# Appendix: Barrier lowering and punch-through of a deep-acceptor blocking layer

## Statement and conventions

A blocking layer of thickness $t$ occupies $0\le x\le t$ between two identical, highly doped n-type contacts: the source at $x\le 0$ and the drain at $x\ge t$. The net acceptor density $N$ (acceptors minus donors) is uniform and fully ionised, so the space charge density is $\rho=-qN$, with $q>0$ the elementary charge. Mobile charge in the layer is left out. The contacts are equipotentials up to the layer faces, and all quantities depend on $x$ alone.

The electrostatic potential $\varphi$ is zero in the source and $V\ge 0$ in the drain. Since the contacts are identical, $V$ is also the applied voltage. The conduction-band edge follows $-q\varphi$, with no band offset at the faces. The barrier $q\phi_b$ is the height of the band-edge maximum above the band edge in the source, so $\phi_b=-\min\varphi$. With $\varepsilon$ the static permittivity for a field along $x$, the result is

$$
\phi_b(V)=\phi_0\left(1-\frac{V}{4\phi_0}\right)^2,\qquad \phi_0=\frac{qNt^2}{8\varepsilon},\qquad 0\le V\le V_{pt},
\tag{1}
$$

and the barrier vanishes at the punch-through voltage

$$
V_{pt}=4\phi_0=\frac{qNt^2}{2\varepsilon}.
\tag{2}
$$

## First derivation: the potential profile

Inside the layer, Poisson's equation reads

$$
\frac{d^2\varphi}{dx^2}=-\frac{\rho}{\varepsilon}=\frac{qN}{\varepsilon}.
$$

Two integrations give $\varphi=qNx^2/(2\varepsilon)+Ax+B$. The condition $\varphi(0)=0$ sets $B=0$, and $\varphi(t)=V$ sets $A=V/t-qNt/(2\varepsilon)$. Hence

$$
\varphi(x)=\frac{V}{t}\,x-\frac{qN}{2\varepsilon}\,x(t-x).
\tag{3}
$$

The second derivative is positive, so $\varphi$ has a single stationary point, and that point is a minimum. Setting

$$
\frac{d\varphi}{dx}=\frac{V}{t}-\frac{qN}{2\varepsilon}(t-2x)=0
$$

places it at

$$
x_m=\frac t2-\frac{\varepsilon V}{qNt}=\frac t2\left(1-\frac{V}{4\phi_0}\right).
\tag{4}
$$

The coefficient of the linear term in (3) is $A=-qNx_m/\varepsilon$. The profile can therefore be written as

$$
\varphi(x)=\frac{qN}{2\varepsilon}\left(x^2-2x_mx\right),
\qquad
\varphi(x_m)=-\frac{qN}{2\varepsilon}x_m^2 .
$$

Inserting (4) yields

$$
\phi_b=\frac{qN}{2\varepsilon}\,\frac{t^2}{4}\left(1-\frac{V}{4\phi_0}\right)^2
=\phi_0\left(1-\frac{V}{4\phi_0}\right)^2,
$$

which is (1). The minimum lies in the layer for $0\le V\le4\phi_0$ and reaches the source face at $V=4\phi_0$, which gives (2). At larger $V$ the potential rises from the source face onward, and no barrier remains.

Expanding the square separates two effects:

$$
\phi_0-\phi_b=\frac V2-\frac{V^2}{16\phi_0}.
\tag{5}
$$

The first term is the rise of the potential at the fixed midplane. The second is the part of the barrier recovered because the maximum moves from the midplane towards the source.

## Second derivation: contact charges and force balance

This route finds the barrier from the charges on the two contacts, without the potential profile. Let $E=-d\varphi/dx$ be the field. Gauss's law,

$$
\varepsilon\frac{dE}{dx}=-qN,
\tag{6}
$$

makes $E$ fall steadily from source to drain.

**Existence of a field-free plane.** Suppose $0\le V<qNt^2/(2\varepsilon)$. If $E$ were positive throughout the layer, the drain would lie below the source in potential, contrary to $V\ge0$. If $E$ were negative throughout, then (6) would give $-E(x)\ge qNx/\varepsilon$, and integration over the layer would give $V\ge qNt^2/(2\varepsilon)$, contrary to the premise. A plane with $E=0$ therefore exists in the layer. The field is positive before it and negative after it, so the potential there is the minimum, $-\phi_b$.

**Charge balance.** The positive charges per area on the source and drain faces are $\sigma_s=\varepsilon E(0)$ and $\sigma_d=-\varepsilon E(t)$. Integrating (6) over the layer gives

$$
\sigma_s+\sigma_d=qNt.
\tag{7}
$$

**Force balance.** Multiplying (6) by $E$ gives

$$
\frac{d}{dx}\left(\frac{\varepsilon E^2}{2}\right)=-qNE=qN\frac{d\varphi}{dx}.
$$

The middle expression is the force per volume on the acceptor charge. Integration from the source to the field-free plane, and from that plane to the drain, gives

$$
\frac{\sigma_s^2}{2\varepsilon}=qN\phi_b,
\qquad
\frac{\sigma_d^2}{2\varepsilon}=qN(\phi_b+V).
\tag{8}
$$

Subtracting the first relation from the second leaves $(\sigma_d-\sigma_s)(\sigma_d+\sigma_s)=2\varepsilon qNV$. Division by (7) yields $\sigma_d-\sigma_s=2\varepsilon V/t$, and therefore

$$
\sigma_s=\frac{qNt}{2}-\frac{\varepsilon V}{t}.
\tag{9}
$$

The first relation in (8) now gives the barrier:

$$
\phi_b=\frac{1}{2\varepsilon qN}\left(\frac{qNt}{2}-\frac{\varepsilon V}{t}\right)^2
=\frac{qNt^2}{8\varepsilon}\left(1-\frac{2\varepsilon V}{qNt^2}\right)^2 .
$$

This is (1). Punch-through is the voltage at which the source face carries no charge. The drain then balances the entire acceptor charge, and $\sigma_s=0$ in (9) reproduces (2).

## A Mg-doped Ga₂O₃ layer

Consider a Mg-doped layer of monoclinic Ga₂O₃ with thickness 100 nm and net acceptor density 3 × 10¹⁷ cm$^{-3}$, with its normal along $a^*$. The potential varies along this normal alone, so the field has no in-plane component and the $a^*$ diagonal component of the permittivity tensor enters Gauss's law. Its relative static value is 10.2 (room temperature, RF capacitance; compiled value, Gopalan 2020). The doping is taken to leave it unchanged.

With full ionisation as a premise, the zero-bias barrier is $q\phi_0$ = 0.665 eV and the punch-through voltage is $V_{pt}$ = 2.66 V. Equations (1) and (4) give the following values.

| $V/V_{pt}$ | $V$ (V) | $x_m$ (nm) | $q\phi_b$ (eV) |
|---|---|---|---|
| 0 | 0 | 50 | 0.665 |
| 1/4 | 0.665 | 37.5 | 0.374 |
| 1/2 | 1.33 | 25 | 0.166 |
| 3/4 | 2.00 | 12.5 | 0.0416 |
| 1 | 2.66 | 0 | 0 |

Half the punch-through voltage thus removes three quarters of the barrier.

How does the band edge change shape as the barrier disappears? The plot shows $-q\varphi$ from equation (3), measured from the band edge in the source, at the five voltages of the table, with $t$ = 100 nm, $N$ = 3 × 10¹⁷ cm$^{-3}$ and a relative permittivity of 10.2 held fixed. The maximum sinks and moves from the midplane towards the source, and at $V=V_{pt}$ the band edge falls all the way from the source face to the drain.

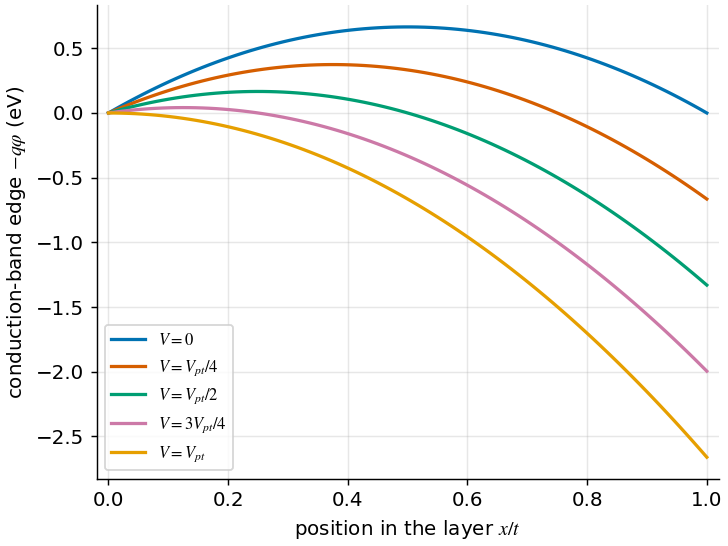

The contact charges give the same barrier at a chosen bias. At $V$ = 1 V, equation (9) gives $\sigma_s/q$ = 9.36 × 10¹¹ cm$^{-2}$, out of a total acceptor sheet density $Nt$ = 3.00 × 10¹² cm$^{-2}$. The first relation in (8) then gives $q\phi_b$ = 0.259 eV, in agreement with (1).

## What each route assumes

**Both routes** assume one-dimensional electrostatics, a uniform permittivity, and a uniform acceptor charge that stays fixed as the bias changes. The depth of the acceptor enters through this last premise alone: every net acceptor keeps its electron at each bias considered. Both routes also leave out electrons and holes in the layer, and they take the contacts to be identical.

**The first route** assumes that the potential is known at the two layer faces. These boundary values fix both integration constants. Uniform $N$ makes the profile a parabola. For a known non-uniform $N(x)$ the two integrations can still be carried out, but the profile and the barrier law change with $N(x)$.

**The second route** assumes a field-free plane in the layer, whose existence was shown above for voltages below punch-through. Uniform $N$ is needed in (8), where it turns the force on the acceptors into $qN$ times a potential difference. For non-uniform $N(x)$, charge balance still holds with $Nt$ replaced by the integral of $N(x)$, but (8) no longer follows.

The second route also shows what "highly doped" means. Let each contact have a finite, uniform, fully ionised donor density $N_D$ and the same permittivity as the layer. Let it be fully depleted next to the layer and neutral beyond. The depleted width at the source is $\sigma_s/(qN_D)$, and the potential drop across it is $\sigma_s^2/(2\varepsilon qN_D)$. The drain drop has the same form with $\sigma_d$. If $V$ and $\phi_b$ are now measured from the neutral contacts, (8) becomes

$$
\phi_b=\frac{r\sigma_s^2}{2\varepsilon qN},\qquad
\phi_b+V=\frac{r\sigma_d^2}{2\varepsilon qN},\qquad
r=1+\frac{N}{N_D}.
$$

Charge balance (7) is unchanged. Subtraction gives $\sigma_d-\sigma_s=2\varepsilon V/(rt)$, and hence

$$
\phi_b=r\phi_0\left(1-\frac{V}{4r\phi_0}\right)^2,\qquad V_{pt}=4r\phi_0 .
\tag{10}
$$

Equations (1) and (2) are the limit $N/N_D\to0$. For an assumed contact doping of 10¹⁹ cm$^{-3}$, the factor is $r$ = 1.03, and the model's punch-through voltage becomes 2.74 V.